# Two bands, three Fourier coefficients

**Student:** I have the lowest two bands of a model fcc wiring metal at two wavevectors. Let me average the two energies at the zone boundary and subtract the free-electron energy. That gives the mean potential, doesn't it?

**Lecturer:** It gives a lower bound on it. Write the Hamiltonian on lattice-periodic functions, for a bounded, real, local potential without spin–orbit coupling:

$$H(\mathbf k)=\frac{(\mathbf p+\hbar\mathbf k)^2}{2m}+V(\mathbf r),\qquad V(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}.$$

Count each band once, without spin. Ky Fan's principle says that the sum $S_N(\mathbf k)$ of the lowest $N$ bands is the minimum of $\sum_j\langle u_j|H(\mathbf k)|u_j\rangle$ over orthonormal sets of $N$ functions. For a fixed set, subtracting $N\hbar^2k^2/2m$ leaves a constant plus a term linear in $\mathbf k$. A minimum of such functions is concave, so $S_N-N\hbar^2k^2/2m$ is concave.

**Student:** And the bound?

**Lecturer:** Insert the $N$ plane waves of lowest kinetic energy as the trial set. Each has mean potential energy $V_0$, so

$$S_N(\mathbf k)\le NV_0+\sum_{N\ \text{lowest}}\frac{\hbar^2|\mathbf k+\mathbf G|^2}{2m}.$$

**Student:** Then each band should be concave too, after the same subtraction.

**Lecturer:** Your data will refute that. What are they?

**Student:** They were made for this exercise and rounded to the last digit shown. The assumed cubic lattice constant is $a=$ 4.0 Å. The wavevector is $\mathbf k=(2\pi/a)(1-\delta,0,0)$, so $\delta=0$ is the point X. All energies share one zero.

| $\delta$ | Lower band (eV) | Upper band (eV) |
|---|---|---|
| 0 | −2.649 | −1.752 |
| 0.3 | −6.914 | 4.033 |

Both bands are symmetric under the fourfold rotations and the mirrors about the axis. At X the lower state is odd under inversion and the upper one is even.

**Lecturer:** Define $t=\hbar^2(2\pi/a)^2/2m$, here 9.401 eV. Call the X readings $x_o$ and $x_e$. At the other point subtract $t\delta^2$ from each reading and call the results $y_1$ and $y_2$. You get $y_2=$ 3.187 eV, above $x_e$. Inversion gives the same value at $-\delta$, so the upper band has a value at the midpoint below the average of its neighbours. By itself it isn't concave.

**Student:** But the sum is?

**Lecturer:** Yes. Subtracting $2t\delta^2$ instead of $2t(1-\delta)^2$ changes the function by a term affine in $\delta$, which leaves concavity intact. With inversion symmetry, the drop

$$\Delta=x_o+x_e-y_1-y_2$$

can't be negative. Yours is 0.172 eV.

**Student:** I still have to find three unknowns: $V_0$, $U=V_{200}$ and $W=V_{111}$.

**Lecturer:** Let the model keep six plane waves. In units of $2\pi/a$ their wavevectors are $(1-\delta,0,0)$, $(-1-\delta,0,0)$ and the four $(-\delta,\pm1,\pm1)$. Take the coefficients real and equal within each family, and set $V_{220}=0$. The concavity proof also holds within this fixed set.

The normalised sum of the last four waves couples to each of the first two with strength $4W/2=2W$. Each of the four has two neighbours coupled by $U$. After subtraction of $t\delta^2$, the symmetric block is

$$A(\delta)=\begin{pmatrix}V_0+t(1-2\delta)&U&2W\\U&V_0+t(1+2\delta)&2W\\2W&2W&V_0+2t+2U\end{pmatrix}.$$

**Student:** That block has a third level, which I haven't measured.

**Lecturer:** You can infer it. Call it $z$ at X. The trace of $A$ doesn't depend on $\delta$, so the third level at your other point is $z+\Delta$. Next, $A(\delta)=A(0)+P$ with $P=-2t\delta\,\mathrm{diag}(1,-1,0)$. The first two diagonal entries of $A(0)$ are equal, hence $\mathrm{tr}[A(0)P]=0$ and

$$\mathrm{tr}A(\delta)^2=\mathrm{tr}A(0)^2+8t^2\delta^2.$$

Written in eigenvalues, the $z^2$ terms cancel. For $\Delta>0$,

$$z=\frac{x_o^2+x_e^2-y_1^2-y_2^2+8t^2\delta^2-\Delta^2}{2\Delta}.$$

Your readings give $z=$ 9.62 eV.

**Student:** So the drop in the sum reveals the level above it. How do I reach the potential?

**Lecturer:** The odd state at X is $(1,-1,0)/\sqrt2$, with energy $x_o=V_0+t-U$. The trace is $x_o+x_e+z=3V_0+4t+2U$. Eliminating $U$ gives

$$V_0=\frac{3x_o+x_e+z-6t}{5},\qquad U=V_0+t-x_o.$$

For the even state, couple $(1,1,0)/\sqrt2$ to the third basis state, with strength $2\sqrt2\,W$. Write the lower level as $x_e=V_0+t+U-D$. Its secular equation becomes

$$D(D+t+U)=8W^2,\qquad D=2V_0+2t-x_o-x_e.$$

Thus $D\ge0$ is the amount by which the band sum at X lies below the plane-wave bound.

**Student:** And my average?

**Lecturer:** It sets $D=0$. It gives -11.60 eV, whereas the full inversion gives $V_0=$ -11.30 eV. The difference is $D/2=$ 0.30 eV.

**Student:** My readings have a rounding error of at most 0.5 meV. Surely $V_0$ is equally precise.

**Lecturer:** Differentiate before deciding. Treat $a$ and $\delta$ as exact. To first order,

$$dz=\frac{1}{\Delta}\left[\sum_{j=1,2}(z+\Delta-y_j)\,dy_j-\sum_{j=o,e}(z+\Delta-x_j)\,dx_j\right].$$

The small drop $\Delta$ is in the denominator. The other errors follow from

$$dV_0=\frac{3dx_o+dx_e+dz}{5},\qquad dU=dV_0-dx_o,$$

$$dD=2dV_0-dx_o-dx_e,\qquad d|W|=\frac{(2D+t+U)\,dD+D\,dU}{16|W|}.$$

An error in $y_1$ enters $V_0$ multiplied by 20.4.

**Student:** Do I add the three parameter errors as if they were independent?

**Lecturer:** No, they share the same four reading errors. For each parameter, first collect the coefficient of each reading. Then add the absolute values of the four coefficients and multiply by the rounding half-width. This gives the worst-case first-order bounds:

| Parameter | Inferred value (eV) | Error bound (eV) |
|---|---|---|
| $V_0$ | -11.297 | 0.028 |
| $U=V_{200}$ | 0.753 | 0.028 |
| $\lvert W\rvert=\lvert V_{111}\rvert$ | 0.905 | 0.045 |

**Student:** Why the absolute value on $W$?

**Lecturer:** Reverse the signs of the last four basis waves. That changes $W$ to $-W$ and leaves every energy unchanged, so these energies can't determine its sign.

**Student:** There are four readings and three parameters. Something could still be inconsistent.

**Lecturer:** Then test a rounded set within the error bounds: $V_0=$ −11.30 eV, $U=$ 0.75 eV and $|W|=$ 0.90 eV. Diagonalising the full six-wave matrix gives:

| $\delta$ | Lower band (eV) | Upper band (eV) |
|---|---|---|
| 0 | -2.6492 | -1.7518 |
| 0.3 | -6.9143 | 4.0333 |

Each energy agrees with your reading to within the rounding half-width. The four readings are therefore consistent with one three-parameter potential in this model.

Compared with the flat plane-wave bound, the sum of the two bands lies lower throughout and bends further down on either side of X. Both are plotted after subtraction of $2t\delta^2$, for the rounded set $V_0=$ −11.30 eV, $U=$ 0.75 eV and $|W|=$ 0.90 eV at $a=$ 4.0 Å. The gap at $\delta=0$ is $D$, and the fall of the curve from there to $\delta=$ 0.3 is $\Delta$.

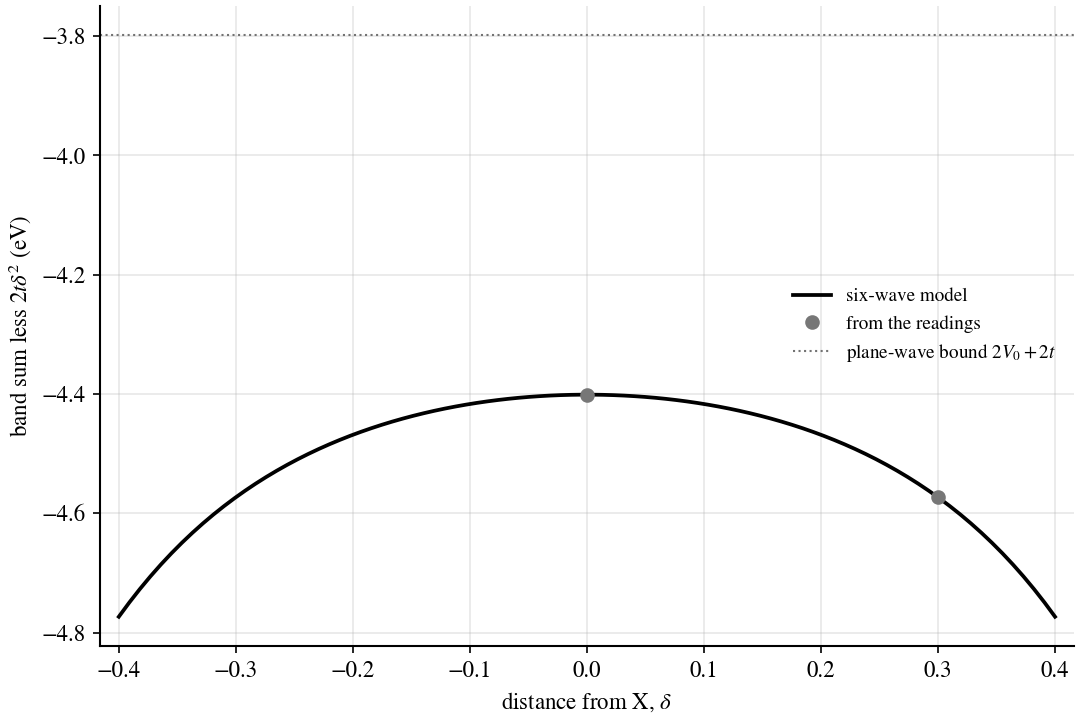

**Student:** So my average was a bound, and the missing part came from how the sum bends.

**Lecturer:** Yes. The drop $\Delta$ fixes $z$, $z$ fixes $V_0$, and the distance $D$ below the plane-wave bound then fixes $|W|$.